\section*{Is the $0^+$--$1$ gap of a $\pi^2$ configuration $\frac12\zeta^2/K$ or $\zeta-K$?}

\subsection*{Question}

I want a single model for the series O$_2$, S$_2$, Se$_2$, Te$_2$, so I take a closed core plus two electrons in a degenerate pair of $\pi$ orbitals, with an exchange integral $K$ and a spin--orbit constant $\zeta$ that I can vary. If I start from the $^3\Sigma^-$ term and treat spin--orbit coupling in second order, the $\Omega=1$ level lies $\frac12\zeta^2/K$ above the $0^+$ level. If I use $\omega$--$\omega$ coupling and put both electrons in the lower Kramers pair $\pi_{1/2}$, I get $\zeta-K$, which is negative for $\zeta<K$.

Is there a closed solution that contains both expressions, and can it be derived in two ways that check each other? Why are both $\Omega=0$ states $0^+$, when one of them comes from a $\Sigma^-$ term? And what has to be assumed?

\subsection*{Answer}

Your two expressions are limits of one formula. With $J$ the direct Coulomb integral and
\begin{equation}
R=\sqrt{K^2+\zeta^2},
\end{equation}
the six states of $\pi^2$ form four levels,
\begin{equation}\label{eq:levels}
\begin{aligned}
E(X_1\,0^+)&=J-R, & E(X_2\,1)&=J-K,\\
E(a\,2)&=J, & E(b\,0^+)&=J+R .
\end{aligned}
\end{equation}
Here $X_1$, $X_2$, $a$ and $b$ name the levels, and the number is $|\Omega|$, the magnitude of the electronic angular momentum about the bond in units of $\hbar$. The levels with $|\Omega|=1$ and $2$ are doubly degenerate. The gap you ask about is
\begin{equation}\label{eq:gap}
D=E(X_2\,1)-E(X_1\,0^+)=\sqrt{K^2+\zeta^2}-K .
\end{equation}

\subsubsection*{Model and conventions}

The nuclei are fixed on the $z$ axis and there is no external field. The closed core is frozen and acts through a one-electron operator that is invariant under rotations about $z$, reflections in planes containing $z$, and time reversal. The two open-shell electrons are confined to the orbitals
\begin{equation}
\pi_\pm=f(\rho,z)\,\frac{e^{\pm i\varphi}}{\sqrt{2\pi}},\qquad \int f^2\,\rho\,d\rho\,dz=1,
\end{equation}
with one real function $f$ for both spin states $\alpha$ and $\beta$. I write $l=\pm1$ and $s=\pm\frac12$ for the orbital and spin projections of one electron on $z$, and $\omega=l+s$. The two-electron sums are $M_L$, $M_S$ and $\Omega=M_L+M_S$. The zero of energy is the core energy plus twice the spin-free orbital energy. In a homonuclear molecule both orbitals have the same inversion parity, so all six states are gerade and I drop that label.

Time reversal $\Theta$ is antilinear: it conjugates the spatial function and sends $\alpha\to\beta$, $\beta\to-\alpha$. The reflection $M$ in the $xz$ plane is inversion combined with a rotation by $\pi$ about $y$. It is linear and sends $\varphi\to-\varphi$, $\alpha\to\beta$, $\beta\to-\alpha$.

Spin--orbit coupling is taken to be a one-electron operator $\mathbf g\cdot\mathbf s$, where the Hermitian spatial operator $\mathbf g$ transforms as a vector under rotations about $z$ and is odd under $\Theta$. Its transverse components change $l$ by one unit, so they have no matrix elements within the pair $l=\pm1$. The component $g_z$ conserves $l$, and time reversal gives it opposite values $\pm\zeta$ in $\pi_\pm$. Within the pair the operator is therefore $\zeta\,ls$, and I take $\zeta>0$. The Hamiltonian, restricted to these orbitals, is
\begin{equation}\label{eq:H}
H=V+\zeta\,(l_1s_1+l_2s_2),\qquad V=\frac{e^2}{4\pi\varepsilon_0 r_{12}} .
\end{equation}

The distance $r_{12}$ depends on the azimuths through $\cos\chi$, where $\chi=\varphi_1-\varphi_2$. Averaging over the other coordinates gives an even function
\begin{equation}\label{eq:u}
u(\chi)=\int f(1)^2f(2)^2\,V\;\rho_1\,d\rho_1\,dz_1\;\rho_2\,d\rho_2\,dz_2 ,
\end{equation}
and the two integrals are defined as
\begin{equation}\label{eq:JK}
J=\frac1{2\pi}\int_0^{2\pi}u\,d\chi,\qquad K=\frac1{2\pi}\int_0^{2\pi}u\cos2\chi\,d\chi .
\end{equation}
Thus $K$ is the exchange integral of the complex orbitals. It is the Coulomb integral of the density $n=\pi_+^*\pi_-$ with its own conjugate, and in terms of the Fourier transform $\tilde n$
\begin{equation}\label{eq:positive}
K=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{|\tilde n(\mathbf k)|^2}{k^2}>0 .
\end{equation}

\subsubsection*{Route 1: determinants of Kramers pairs}

This route diagonalises the spin--orbit term first and then adds the repulsion.

\textbf{Spinors.} The eigenfunctions of $\zeta\,ls$ form two Kramers pairs. With a bar denoting the image under $\Theta$,
\begin{equation}
\begin{aligned}
\pi_{1/2}:&\quad p=\pi_+\beta, & \bar p&=-\pi_-\alpha, & \epsilon&=-\zeta/2,\\
\pi_{3/2}:&\quad q=\pi_+\alpha, & \bar q&=\pi_-\beta, & \epsilon&=+\zeta/2 .
\end{aligned}
\end{equation}
The spinors $p,\bar p,q,\bar q$ have $\omega=\frac12,-\frac12,\frac32,-\frac32$, and $\zeta$ is the splitting between the two pairs. Because $\Theta^2=-1$ for one electron, $\Theta\bar p=-p$ and $\Theta\bar q=-q$.

\textbf{Determinants.} Write $[ij]=\bigl(i(1)j(2)-j(1)i(2)\bigr)/\sqrt2$. Four spinors give six determinants:
\begin{equation}
\begin{aligned}
(\pi_{1/2})^2:&\quad A=[p\bar p], && \Omega=0,\\
(\pi_{3/2})^2:&\quad B=[q\bar q], && \Omega=0,\\
\pi_{1/2}\pi_{3/2}:&\quad [q\bar p],\ [\bar qp], && \Omega=\pm1,\\
\pi_{1/2}\pi_{3/2}:&\quad [qp],\ [\bar q\bar p], && \Omega=\pm2 .
\end{aligned}
\end{equation}

\textbf{Symmetry.} The Hamiltonian conserves $\Omega$. Each nonzero value of $\Omega$ occurs once, so those four determinants are eigenstates. Time reversal commutes with $H$ and reverses $\Omega$, which makes them degenerate in pairs.

A filled Kramers pair is its own time reverse:
\begin{equation}
\Theta A=-[\bar pp]=[p\bar p]=A,\qquad \Theta B=B .
\end{equation}
Time reversal therefore imposes no degeneracy on $A$ and $B$, and it makes the element $H_{AB}$ real. The reflection acts on the four spinors as $p\to\bar p\to-p$ and $q\to\bar q\to-q$, so the same steps give $MA=A$ and $MB=B$. Both determinants are $0^+$, as is any combination of them.

\textbf{Integrals.} For spatial orbitals with projections $l_a,l_b,l_c,l_d$, where electron 1 occupies the first orbital on each side,
\begin{equation}
\langle l_al_b|l_cl_d\rangle=\frac1{4\pi^2}\iint u(\varphi_1-\varphi_2)\,e^{i(l_c-l_a)\varphi_1+i(l_d-l_b)\varphi_2}\,d\varphi_1\,d\varphi_2 .
\end{equation}
Substitute $\varphi_1=\chi+\varphi_2$. The integral over $\varphi_2$ vanishes unless $l_a+l_b=l_c+l_d$, and what remains is the average of $u\cos[(l_c-l_a)\chi]$. The nonzero integrals are
\begin{equation}
\begin{aligned}
&\langle{+}{+}|{+}{+}\rangle=\langle{-}{-}|{-}{-}\rangle=\langle{+}{-}|{+}{-}\rangle=\langle{-}{+}|{-}{+}\rangle=J,\\
&\langle{+}{-}|{-}{+}\rangle=\langle{-}{+}|{+}{-}\rangle=K .
\end{aligned}
\end{equation}
An integral over spinors is one of these times the spin overlap of each electron and the signs carried by $\bar p$.

\textbf{Matrix elements.} By the Slater--Condon rules, the element of $V$ between $[ij]$ and $[mn]$ is $\langle ij|mn\rangle-\langle ij|nm\rangle$. In $[q\bar p]$ both spins are $\alpha$, so the exchange term contributes. In $[qp]$ the spins are opposite and it vanishes. The spinor energies cancel in both, giving
\begin{equation}
E(|\Omega|=1)=J-K,\qquad E(|\Omega|=2)=J .
\end{equation}
In $A$ and in $B$ the spins are also opposite, and the spinor energies add to $-\zeta$ and $+\zeta$. Hence $H_{AA}=J-\zeta$ and $H_{BB}=J+\zeta$. The two determinants differ in both spinors, so the one-electron term does not connect them, and
\begin{equation}
H_{AB}=\langle p\bar p|q\bar q\rangle-\langle p\bar p|\bar qq\rangle=0-\bigl(-\langle{+}{-}|{-}{+}\rangle\bigr)=K .
\end{equation}
The first integral vanishes because $p$ and $q$ have opposite spins. The inner minus sign in the second comes from $\bar p=-\pi_-\alpha$.

\textbf{Diagonalisation.} In the basis $(A,B)$,
\begin{equation}\label{eq:block}
H_{0^+}=\begin{pmatrix}J-\zeta&K\\K&J+\zeta\end{pmatrix},\qquad (J-E)^2-\zeta^2-K^2=0 .
\end{equation}
The roots are $E=J\mp R$, which completes \eqref{eq:levels}. Define $\theta$ by $\zeta=R\cos2\theta$ and $K=R\sin2\theta$, with $0<\theta<\pi/4$. Substitution in \eqref{eq:block} shows that the eigenvectors are
\begin{equation}\label{eq:vectors}
|X_1\,0^+\rangle=\cos\theta\,A-\sin\theta\,B,\qquad |b\,0^+\rangle=\sin\theta\,A+\cos\theta\,B .
\end{equation}

\subsubsection*{Route 2: two anticommuting operators}

This route separates space from spin and finds the spectrum by squaring the Hamiltonian. It uses neither determinants nor a secular equation.

\textbf{The repulsion as an operator.} The four spatial functions of two electrons can be chosen as $F=f(1)f(2)/2\pi$ times an angular factor:
\begin{equation}
\begin{aligned}
\Phi_{\pm2}&=\pi_\pm\pi_\pm=F\,e^{\pm i(\varphi_1+\varphi_2)},\\
\Phi_{\Sigma^+}&=(\pi_+\pi_-+\pi_-\pi_+)/\sqrt2=F\,\sqrt2\cos\chi,\\
\Phi_{\Sigma^-}&=(\pi_+\pi_--\pi_-\pi_+)/\sqrt2=iF\,\sqrt2\sin\chi .
\end{aligned}
\end{equation}
Any two of them differ in $M_L$ or in their symmetry under exchange of the electrons, so $V$ is diagonal in this basis. Their squared moduli are $F^2$ times $1$, $1+\cos2\chi$ and $1-\cos2\chi$. By \eqref{eq:JK}, the repulsion energies are $J$, $J+K$ and $J-K$.

Let $Q$ be the operator that interchanges $\pi_+\pi_-$ and $\pi_-\pi_+$, annihilates $\pi_+\pi_+$ and $\pi_-\pi_-$, and leaves the spins alone. Its eigenvalues on $\Phi_{\pm2}$, $\Phi_{\Sigma^+}$ and $\Phi_{\Sigma^-}$ are $0$, $+1$ and $-1$. Therefore $V=J+KQ$, and \eqref{eq:H} becomes
\begin{equation}
H=J+Y,\qquad Y=KQ+\zeta W,\qquad W=l_1s_1+l_2s_2 .
\end{equation}

\textbf{Anticommutation.} Acting on a product state, $Q$ either gives zero or reverses both $l_1$ and $l_2$ at fixed spins. Reversing both changes the sign of $W$. Hence
\begin{equation}\label{eq:square}
QW+WQ=0,\qquad Y^2=K^2Q^2+\zeta^2W^2 .
\end{equation}
The operator $Q^2$ projects on $l_1=-l_2$. With $l^2=1$ and $s^2=\frac14$, the two squares are
\begin{equation}\label{eq:squares}
Q^2=\tfrac12(1-l_1l_2),\qquad W^2=\tfrac12+2\,l_1l_2\,s_1s_2 .
\end{equation}
Both are fixed by $M_L$ and $M_S$, which $Q$ and $W$ conserve.

\textbf{The allowed sectors.} The Pauli principle pairs the symmetric functions $\Phi_{\pm2}$ and $\Phi_{\Sigma^+}$ with the spin singlet, and the antisymmetric $\Phi_{\Sigma^-}$ with the triplet. This gives the terms $^1\Delta$, $^1\Sigma^+$ and $^3\Sigma^-$, whose states fall into three cases.

For $M_L=\pm2$ and $M_S=0$, we have $l_1l_2=1$ and $s_1s_2=-\frac14$. Both squares in \eqref{eq:squares} vanish. A Hermitian operator with zero square is zero, so $Y=0$ and the states with $\Omega=\pm2$ have $E=J$.

For $M_L=0$ and $M_S=\pm1$, we have $l_1l_2=-1$ and $s_1s_2=\frac14$, so $W=0$. The spatial function is $\Phi_{\Sigma^-}$, on which $Q=-1$. The states with $\Omega=\pm1$ have $E=J-K$.

For $M_L=M_S=0$ there are two states,
\begin{equation}
T=\Phi_{\Sigma^-}\frac{\alpha\beta+\beta\alpha}{\sqrt2},\qquad S=\Phi_{\Sigma^+}\frac{\alpha\beta-\beta\alpha}{\sqrt2}.
\end{equation}
Here $l_1l_2=-1$ and $s_1s_2=-\frac14$, so $Q^2=W^2=1$ and \eqref{eq:square} gives $Y^2=R^2$. Each eigenvalue of $Y$ is therefore $+R$ or $-R$. In this sector anticommutation implies $Q=-WQW$ and $W=-QWQ$, so both operators have zero trace, and so has $Y$. Each sign thus occurs once, and $E=J\mp R$. This is \eqref{eq:levels} again.

\textbf{Reflection symmetry.} Under $M$, $\cos\chi$ is even and $\sin\chi$ is odd, while $\alpha\beta\to-\beta\alpha$ and $\beta\alpha\to-\alpha\beta$. The singlet spin function is even and the $M_S=0$ triplet function is odd. So $S$ is a product of two even factors and $T$ of two odd factors, and both are $0^+$. The minus sign in $^3\Sigma^-$ describes the spatial factor, whereas the plus sign in $0^+$ describes the whole state.

\textbf{Composition of the ground state.} In the two-state sector the projector on the lower level is $P=\frac12(1-Y/R)$. Since $\mathrm{tr}\,Q^2=\mathrm{tr}\,W^2=2$ and $\mathrm{tr}\,QW=0$,
\begin{equation}
\langle Q\rangle=\mathrm{tr}\,PQ=-\frac KR,\qquad \langle W\rangle=\mathrm{tr}\,PW=-\frac\zeta R .
\end{equation}
The eigenvalue $Q=-1$ identifies $^3\Sigma^-$. The eigenvalue $W=-1$ means that both electrons have $ls=-\frac12$, which identifies $(\pi_{1/2})^2$. The weights of these two states in $X_1\,0^+$ are therefore
\begin{equation}\label{eq:weights}
w_T=\frac12\Bigl(1+\frac KR\Bigr),\qquad w_A=\frac12\Bigl(1+\frac\zeta R\Bigr).
\end{equation}

The routes agree on the state as well as on the energies. Expanding the determinants gives $T=(B-A)/\sqrt2$ and $S=(B+A)/\sqrt2$. Then \eqref{eq:vectors} yields $w_A=\cos^2\theta$ and $w_T=\frac12(\cos\theta+\sin\theta)^2$, which equal \eqref{eq:weights}.

\subsubsection*{Your two limits}

Since $R>K>0$, the order is $X_1\,0^+<X_2\,1<a\,2<b\,0^+$ for every $\zeta>0$.

Squaring $D+K=R$ gives $D=\frac12\zeta^2/K-\frac12D^2/K$. Thus $D<\frac12\zeta^2/K$, and inserting this bound in the last term gives
\begin{equation}
\frac12\frac{\zeta^2}{K}-\frac{\zeta^4}{8K^3}<D<\frac12\frac{\zeta^2}{K}.
\end{equation}
Your second-order result is the limit $\zeta\ll K$. It follows from $WT=S$: the coupling $\zeta$ acts between $^3\Sigma^-$ at $J-K$ and $^1\Sigma^+$ at $J+K$.

For the other limit, use $R-\zeta=K^2/(R+\zeta)$ to obtain
\begin{equation}
\zeta-K<D<\zeta-K+\frac{K^2}{2\zeta}.
\end{equation}
Your single-determinant result is $E(X_2\,1)-H_{AA}=\zeta-K$, the limit $\zeta\gg K$. It leaves out the lowering $R-\zeta$ caused by mixing with $(\pi_{3/2})^2$. As $\zeta\to0$ this lowering tends to $K$, cancels the negative gap and restores the threefold degeneracy of $^3\Sigma^-$.

The gap $D$ of \eqref{eq:gap} is plotted against $\zeta$ together with your two expressions, for an assumed $K=0.5$ eV. It lies between them for every $\zeta>0$, following the parabola $\frac12\zeta^2/K$ at small $\zeta$ and approaching the line $\zeta-K$ from above at large $\zeta$. The line falls below zero for $\zeta<K$, while $D$ stays positive.

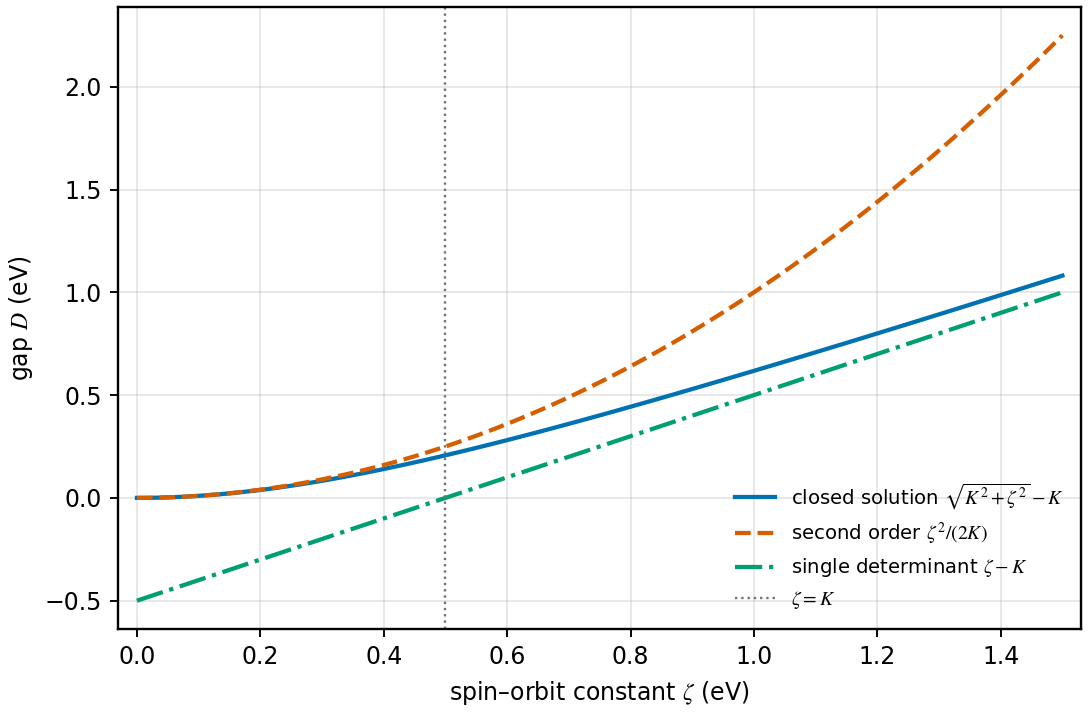

The table uses an assumed $K=0.5$ eV and four assumed values of $\zeta$. Its entries belong to this model and are not assigned to any of the four molecules.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\zeta$ (eV) & $D$ (eV) & $\frac12\zeta^2/K$ (eV) & $\zeta-K$ (eV) & $w_A$ & $w_T$\\
\hline
0.02 & 0.0004 & 0.0004 & $-0.48$ & 0.5200 & 0.9996\\
0.2 & 0.0385 & 0.0400 & $-0.30$ & 0.6857 & 0.9642\\
0.6 & 0.2810 & 0.3600 & $0.10$ & 0.8841 & 0.8201\\
2.5 & 2.0495 & 6.2500 & $2.00$ & 0.9903 & 0.5981\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:weights}, as $\zeta/K$ runs from zero to infinity, $w_A$ rises from $\frac12$ to $1$ and $w_T$ falls from $1$ to $\frac12$.

To apply the model to a given set of levels, invert \eqref{eq:levels}:
\begin{equation}
K=E(a\,2)-E(X_2\,1),\qquad \zeta=\sqrt{(D+K)^2-K^2} .
\end{equation}
Two parameters fix three level spacings, which leaves one relation that the levels must satisfy if the model describes them:
\begin{equation}\label{eq:sum}
E(X_1\,0^+)+E(b\,0^+)-2E(a\,2)=0 .
\end{equation}

\subsubsection*{What each route assumes}

\textbf{Both routes} assume one fixed bond length for all four levels, a frozen closed core, and no mixing with other configurations, including spin--orbit mixing of $\pi$ with $\sigma$ orbitals. They take the electron interaction to be the spin-free Coulomb repulsion, with no spin--spin term, and the spin--orbit coupling to be a one-electron operator. Neither expands in $\zeta/K$.

\textbf{Route 1} uses its premises in two stages. The division into one $0^+$ block of size two and two degenerate pairs needs two Kramers pairs with $|\omega|=\frac12$ and $\frac32$, together with axial, reflection and time-reversal symmetry. It does not need a spinor to be a product of a spatial and a spin function. Indeed, $M$ reverses $\omega$ and has $M^2=-1$ on one electron, so on any such pair it is a traceless matrix of determinant $+1$, and the filled pair is $0^+$.

The product form and the common function $f$ enter at the second stage, where the matrix elements are reduced to $J$, $K$ and $\zeta$. Suppose the product form is kept but the two pairs have different real functions $f_p$ and $f_q$, with $\zeta$ still their energy splitting. Define $J_{ij}$ by putting $f_i(1)^2f_j(2)^2$ in \eqref{eq:u}, and $K_{pq}$ by putting $f_p(1)f_q(1)f_p(2)f_q(2)$ there. The same Slater--Condon steps give $J_{pq}-K_{pq}$ for $|\Omega|=1$, $J_{pq}$ for $|\Omega|=2$, and
\begin{equation}
E(0^+)=\frac{J_{pp}+J_{qq}}2\mp\sqrt{K_{pq}^2+\Bigl(\zeta+\frac{J_{qq}-J_{pp}}2\Bigr)^2}.
\end{equation}
The right side of \eqref{eq:sum} becomes $J_{pp}+J_{qq}-2J_{pq}$. This is the Coulomb integral of the difference density $|q|^2-|p|^2$ with itself, and by the argument of \eqref{eq:positive} it is positive whenever the two densities differ.

\textbf{Route 2} needs the product structure from its first step. The four spinors must span an orbital doublet times a spin doublet, so that spatial symmetry and total spin can classify the states separately. It also needs the spin--orbit term to change sign when both orbital projections are reversed at fixed spins, since that removes the cross term in \eqref{eq:square}. If $f_p$ and $f_q$ are not proportional, a spin flip leads out of the four-spinor space and the first condition fails. With a common $f$ both conditions hold, and the route obtains $\sqrt{K^2+\zeta^2}$ from the anticommutation of exchange and spin--orbit coupling, without any choice of phases for the Kramers partners.